# Koutecký's irreversible wave at an expanding drop

**Conventions.** Cathodic current is positive. $\mathcal F$ is the Faraday constant; $F(\chi)$ is a function. $c$ is the reactant concentration, $c^*$ its bulk value, $D$ its diffusion coefficient, $n$ the number of electrons per reactant molecule. $x$ is the distance from the drop surface and $t$ the age of the drop, which falls at $t=t_1$. An overbar marks the mean over one drop life.

**Premises.**

- The drop is a sphere fed at constant volume rate $q$.
- The diffusion layer is thin compared with the drop radius $r_0$.
- The solution is otherwise at rest, with supporting electrolyte, so migration is left out.
- The potential is constant during a drop life. The reduction is first order with rate constant $k_f$ (a velocity), and the back reaction is left out.
- Each drop starts in solution of concentration $c^*$.

## Problem 1. Transport equation

Find the equation for $c(x,t)$ beside the growing drop, and the drop area.

**Solution.** The volume $qt=\tfrac43\pi r_0^3$ gives $r_0\propto t^{1/3}$, hence $\dot r_0/r_0=1/(3t)$, and

$$A=(36\pi)^{1/3}(qt)^{2/3}.$$

The liquid is incompressible, so its radial velocity at $r=r_0+x$ is $\dot r_0r_0^2/r^2$. Relative to the surface,

$$v_x=\dot r_0\left[\frac{r_0^2}{(r_0+x)^2}-1\right]\simeq-\frac{2x\,\dot r_0}{r_0}=-\frac{2x}{3t}\qquad(x\ll r_0).$$

The liquid shell thins as it is stretched. In the same thin-layer limit the Laplacian is $\partial^2/\partial x^2$. Therefore

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}+\frac{2x}{3t}\frac{\partial c}{\partial x}.\tag{1}$$

The boundary conditions are $c\to c^*$ far away and at the start, and

$$J\equiv D\left.\frac{\partial c}{\partial x}\right|_0=k_f\,c(0,t),\qquad i=n\mathcal FAJ.\tag{2}$$

## Problem 2. Removing the convection; the limiting current

Reduce (1) to plain diffusion and find the current when $c(0,t)=0$.

**Solution.** Set $c(x,t)=u(y,\tau)$ with

$$y=x\,t^{2/3},\qquad \tau=\tfrac37t^{7/3}.$$

The chain rule gives

$$\frac{\partial c}{\partial t}=t^{4/3}u_\tau+\tfrac23x\,t^{-1/3}u_y,\qquad \frac{\partial c}{\partial x}=t^{2/3}u_y,\qquad \frac{\partial^2c}{\partial x^2}=t^{4/3}u_{yy}.$$

The convective term cancels the second term of $\partial c/\partial t$, and (1) becomes

$$u_\tau=D\,u_{yy}.\tag{3}$$

For zero surface concentration $u=c^*\operatorname{erf}\!\big[y/(2\sqrt{D\tau})\big]$, that is

$$c=c^*\operatorname{erf}\frac{x}{\sqrt{12Dt/7}}.$$

Its slope at $x=0$ gives the limiting flux and current

$$J_d=c^*\sqrt{\frac{7D}{3\pi t}},\qquad i_d=n\mathcal FA\,c^*\sqrt{\frac{7D}{3\pi t}}.\tag{4}$$

Since $A\propto t^{2/3}$, $i_d\propto t^{1/6}$.

## Problem 3. One equation for the current ratio

Let $F=i/i_d=J/J_d$. Show that $F$ depends on $k_f$, $D$ and $t$ through

$$\chi=k_f\sqrt{\frac{12t}{7D}},$$

and find the equation it obeys.

**Solution.** Define the transformed flux $G=D\,u_y(0,\tau)=t^{-2/3}J$. The Laplace transform of (3), with transform variable $p$, has the bounded solution

$$\hat u=\frac{c^*}{p}-\frac{\hat G}{\sqrt{pD}}\,e^{-y\sqrt{p/D}}.$$

At $y=0$, inversion with $p^{-1/2}\to(\pi\tau)^{-1/2}$ gives

$$u(0,\tau)=c^*-\frac1{\sqrt{\pi D}}\int_0^\tau\frac{G(\sigma)\,d\sigma}{\sqrt{\tau-\sigma}}.\tag{5}$$

Let $t'$ be the time that belongs to $\sigma$. Then $t'^{7/6}=\sqrt{7\sigma/3}$, and (4) gives

$$G(\sigma)=t'^{-2/3}J_d(t')\,F=c^*\sqrt{\frac{D}{\pi\sigma}}\;F.$$

Put $\sigma=\tau\sin^2\theta$. Then $d\sigma/\sqrt{\sigma(\tau-\sigma)}=2\,d\theta$. Because $\chi\propto t^{1/2}\propto\tau^{3/14}$, the value of $\chi$ at $t'$ is $\chi\sin^{3/7}\theta$.

On the left of (5), condition (2) gives

$$\frac{u(0,\tau)}{c^*}=\frac{J_dF}{k_fc^*}=\frac{2F(\chi)}{\sqrt\pi\,\chi}.$$

Hence

$$\frac{2F(\chi)}{\sqrt\pi\,\chi}+\frac2\pi\int_0^{\pi/2}F\big(\chi\sin^{3/7}\theta\big)\,d\theta=1.\tag{6}$$

No parameter other than $\chi$ is left. The first term is the relative surface concentration; the second is the depletion caused by all earlier current.

## Problem 4. The series

Solve (6) in powers of $\chi$.

**Solution.** Insert $F=\sum_{m\ge1}b_m\chi^m$. Order zero gives $2b_1/\sqrt\pi=1$. Order $m$ gives

$$\frac{2}{\sqrt\pi}\,b_{m+1}+\frac2\pi\,b_m\int_0^{\pi/2}\sin^{3m/7}\theta\,d\theta=0.$$

The integral equals $\tfrac{\sqrt\pi}2\,\Gamma(\tfrac{3m}{14}+\tfrac12)/\Gamma(\tfrac{3m}{14}+1)$. So

$$b_1=\frac{\sqrt\pi}2,\qquad b_{m+1}=-\frac{\Gamma(\tfrac{3m}{14}+\tfrac12)}{2\,\Gamma(\tfrac{3m}{14}+1)}\,b_m.\tag{7}$$

The ratio $b_{m+1}/b_m$ falls as $m^{-1/2}$, so the series converges for every finite $\chi$. It starts

$$F=\frac{\sqrt\pi}2\,\chi\left(1-0.698\,\chi+0.412\,\chi^2-\dots\right).$$

The first term is the kinetic limit $F\to\sqrt\pi\,\chi/2$. There $c(0,t)\to c^*$ and

$$i\to n\mathcal FA\,k_fc^*\propto t^{2/3}.\tag{8}$$

## Problem 5. Large $\chi$

Find the limit of $F$ and the first correction, taking the form $F=F_\infty-b/\chi+o(1/\chi)$ with $F$ bounded.

**Solution.** Insert the form in (6). The part of the integral where $\chi\sin^{3/7}\theta$ is of order one or less has a width of order $\chi^{-7/3}$, which is of higher order than $1/\chi$. Order zero gives $F_\infty=1$: the current is diffusion-limited. Order $1/\chi$ gives

$$\frac2{\sqrt\pi}=\frac{2b}\pi\int_0^{\pi/2}\sin^{-3/7}\theta\,d\theta,\qquad b=\frac{2\,\Gamma(11/14)}{\Gamma(2/7)}=0.750.$$

Thus

$$F\simeq1-\frac{b}{\chi}\qquad(\chi\to\infty).\tag{9}$$

## Problem 6. Mean currents

Find $\bar F=\bar i/\bar i_d$ as a function of $\chi_1=\chi(t_1)$. Compare it with the one-constant law

$$\frac{\bar i}{\bar i_d-\bar i}\approx\frac{\sqrt\pi}2\,\lambda,\qquad \lambda=k_f\sqrt{\frac{t_1}{D}},\qquad \frac{\sqrt\pi}2=0.886.\tag{10}$$

**Solution.** With $i_d\propto t^{1/6}$ and $w=t/t_1$,

$$\bar F(\chi_1)=\frac76\int_0^1w^{1/6}F(\chi_1\sqrt w)\,dw=\sum_{m\ge1}\frac{7\,b_m}{7+3m}\,\chi_1^m.\tag{11}$$

Define the slope $S=\bar F/[(1-\bar F)\lambda]$, where $\lambda=\chi_1\sqrt{7/12}$. Law (10) replaces $S$ by a constant.

*Small $\chi_1$.* The first term of (11) is $\tfrac7{10}\cdot\tfrac{\sqrt\pi}2\,\chi_1$, so

$$S\to\frac7{10}\sqrt{\frac{3\pi}7}=0.812.$$

*Large $\chi_1$.* Averaging (9) gives $\bar F\simeq1-\tfrac74\,b/\chi_1$, so

$$S\to\frac{4}{7b}\sqrt{\frac{12}7}=0.998.$$

The constant of (10) lies between these limits. The series gives:

| $\chi_1$ | $F(\chi_1)$ | $\bar F(\chi_1)$ | $S$ | $\bar F$ from (10) |
|---|---|---|---|---|
| 1/4 | 0.188 | 0.137 | 0.828 | 0.145 |
| 1/2 | 0.325 | 0.243 | 0.842 | 0.253 |
| 1 | 0.505 | 0.398 | 0.865 | 0.404 |
| 3/2 | 0.615 | 0.503 | 0.882 | 0.504 |
| 2 | 0.688 | 0.578 | 0.896 | 0.575 |

Law (10) and the series agree at $\chi_1=1.64$, where $\bar F=0.526$. Equation (10) is therefore an interpolation, and its constant is not the slope at the foot.

The slope $S$ from the series rises steadily with $\chi_1$ and crosses the constant $\sqrt\pi/2$ of law (10) at $\chi_1=1.64$. Both are plotted against $\chi_1$, the only parameter on which $S$ depends. Where the curve lies below the horizontal line, law (10) overestimates $\bar F$; where it lies above, the law underestimates it.

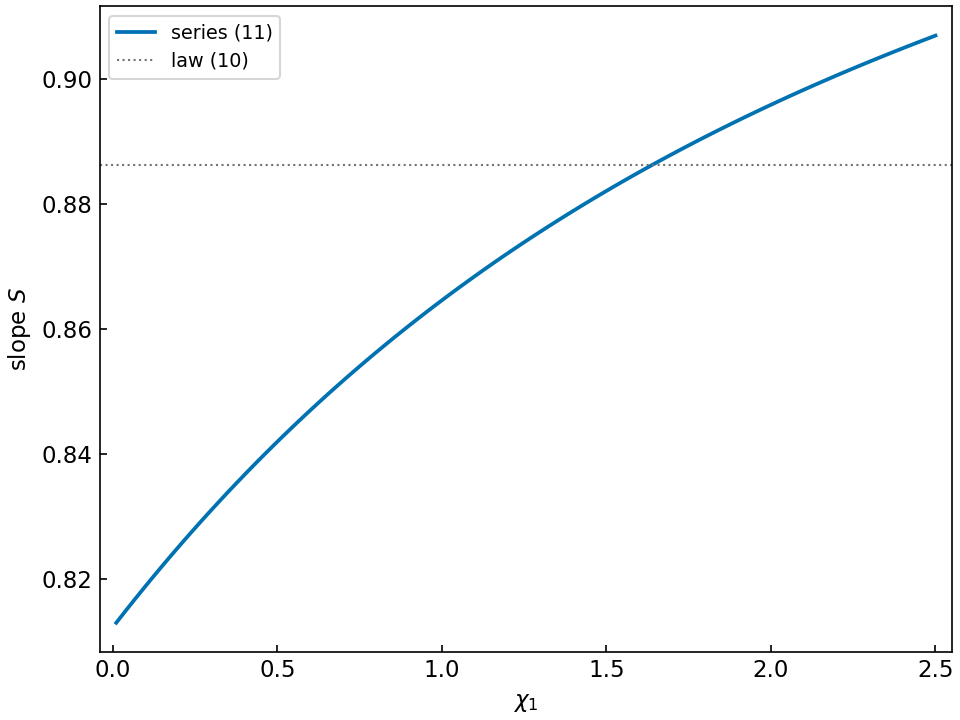

## Problem 7. Column height

The liquid column above the capillary has effective height $h$. Take $q\propto h$ and, at fixed potential, a fixed volume $V=qt_1$ of the falling drop. How do the mean foot current and the mean limiting current depend on $h$?

**Solution.** The premises give $t_1\propto1/h$. The mean of $t^{2/3}$ over a drop life is $\tfrac35t_1^{2/3}$, so (8) gives

$$\bar i_{\rm foot}=\tfrac35\,n\mathcal F(36\pi)^{1/3}V^{2/3}k_fc^*.$$

This contains neither $q$ nor $t_1$ separately: the foot current is independent of $h$ to leading order in $\chi_1$. From (4),

$$\bar i_d=\tfrac67\,n\mathcal F(36\pi)^{1/3}V^{2/3}c^*\sqrt{\frac{7D}{3\pi t_1}}\;\propto\;h^{1/2}.\tag{12}$$

The $t^{2/3}$ law describes growth within one drop life. The independence of $h$ compares whole drops of equal final volume.

## Problem 8. The second oxygen wave

Dissolved oxygen is reduced in two steps of two electrons each:

$$\mathrm{O_2+2H^++2e^-\to H_2O_2},\qquad \mathrm{H_2O_2+2H^++2e^-\to2H_2O}.$$

In the potential range of the second wave the first step is diffusion-limited. The second is irreversible with rate constant $k_f$. The bulk holds oxygen at concentration $c_{\rm O}$ and no peroxide. The solution is buffered, peroxide does not decompose in solution, and all oxygen reacts by way of peroxide that can diffuse away.

(a) Show that the second wave follows $F(\chi)$, although its reactant is made at the electrode.
(b) Find $k_f$ from a mean-current reading.
(c) Find how the half-wave potential and the foot respond when $h$ is halved.

**Solution (a).** Let $D_{\rm O}$ and $D_{\rm H}$ be the diffusion coefficients of oxygen and peroxide. Let $G_1$ be the transformed oxygen flux and $G_2$ the transformed rate of peroxide reduction. The net peroxide flux into the electrode is $G_2-G_1$. Equation (5), with zero bulk concentration, gives the surface concentration of peroxide:

$$u_{\rm H}(0,\tau)=\frac1{\sqrt{\pi D_{\rm H}}}\int_0^\tau\frac{G_1-G_2}{\sqrt{\tau-\sigma}}\,d\sigma.$$

For limiting oxygen flux $G_1=c_{\rm O}\sqrt{D_{\rm O}/(\pi\sigma)}$, and its integral is $c_{\rm O}\sqrt{\pi D_{\rm O}}$. So

$$u_{\rm H}(0,\tau)=c_{\rm O}\sqrt{\frac{D_{\rm O}}{D_{\rm H}}}-\frac1{\sqrt{\pi D_{\rm H}}}\int_0^\tau\frac{G_2\,d\sigma}{\sqrt{\tau-\sigma}}.$$

This is (5) for a reactant with the effective bulk concentration

$$c_{\rm eff}=c_{\rm O}\sqrt{D_{\rm O}/D_{\rm H}}.$$

Problems 3 to 7 then apply with $D=D_{\rm H}$ and $c^*=c_{\rm eff}$. The limiting flux of the second step is

$$c_{\rm eff}\sqrt{\frac{7D_{\rm H}}{3\pi t}}=c_{\rm O}\sqrt{\frac{7D_{\rm O}}{3\pi t}},$$

equal to the oxygen flux. Both steps take two electrons, so the two waves have equal height, and

$$i=i_{d,1}\,[1+F(\chi)],\qquad \bar i=\bar i_{d,1}\,[1+\bar F(\chi_1)],\qquad \chi=k_f\sqrt{\frac{12t}{7D_{\rm H}}}.\tag{13}$$

Here $i_{d,1}$ is the plateau current of the first wave.

**Solution (b).** Take a model cell with these assumed parameters:

- $D_{\rm H}=1.5 \times 10^{-5}$ cm²/s and $D_{\rm O}=2 \times 10^{-5}$ cm²/s,
- $c_{\rm O}=0.25$ mol/m³,
- $q=0.1$ mm³/s.

The drop time is $t_1=4$ s. Equation (12), with $n=2$ and the oxygen values, gives a first plateau of $\bar i_{d,1}=2.09 \times 10^{-6}$ A.

A made-up reading on the second wave is $\bar i/\bar i_{d,1}=1.4$. By (13), $\bar F=0.400$. Solving (11) gives $\chi_1=1.01$ and

$$k_f=\chi_1\sqrt{\frac{7D_{\rm H}}{12t_1}}=0.00149\ \text{cm/s}.$$

The interpolation (10) gives

$$k_f\approx\frac2{\sqrt\pi}\,\frac{\bar F}{1-\bar F}\sqrt{\frac{D_{\rm H}}{t_1}}=0.00146\ \text{cm/s},$$

which differs from the series value by −2.4 %. The first plateau must be subtracted before either formula is used: $\bar F$ refers to the second wave alone.

**Solution (c).** At half height $\bar F=\tfrac12$, and (11) gives $\chi_1=1.49$. This number is fixed, so the rate constant at the half-wave potential $E_{1/2}$ varies as $t_1^{-1/2}$. Let

$$k_f\propto\exp\left(-\frac{\alpha\mathcal FE}{RT}\right)$$

with an assumed transfer coefficient $\alpha=0.5$ that refers to one electron in the rate-determining step. Halving $h$ doubles $t_1$. Take $V$ equal at the potentials compared; $\chi_1$ itself does not contain $V$. Then

$$\Delta E_{1/2}=+\frac{RT}{2\alpha\mathcal F}\ln2=17.8\ \text{mV}\qquad(T=298\ \text{K}).$$

The shift is positive: a longer drop life lets a smaller $k_f$ reach half height.

For the foot, take a potential where the model has an assumed $k_f=5 \times 10^{-5}$ cm/s. At the original height $\chi_1=0.0338$. By (12) and (13), the second-wave currents at $h$ and $h/2$ have the ratio

$$\frac{\bar i_2(h)}{\bar i_2(h/2)}=\sqrt2\,\frac{\bar F(\chi_1)}{\bar F(\sqrt2\,\chi_1)}=1.007.$$

The plateau currents have the ratio $\sqrt2=1.414$. The foot of the peroxide wave thus measures the rate of the electrode reaction, while its plateau measures the oxygen supply. At the foot the total current still contains the first plateau, which varies as $h^{1/2}$; the near-independence of height belongs to the difference $\bar i-\bar i_{d,1}$.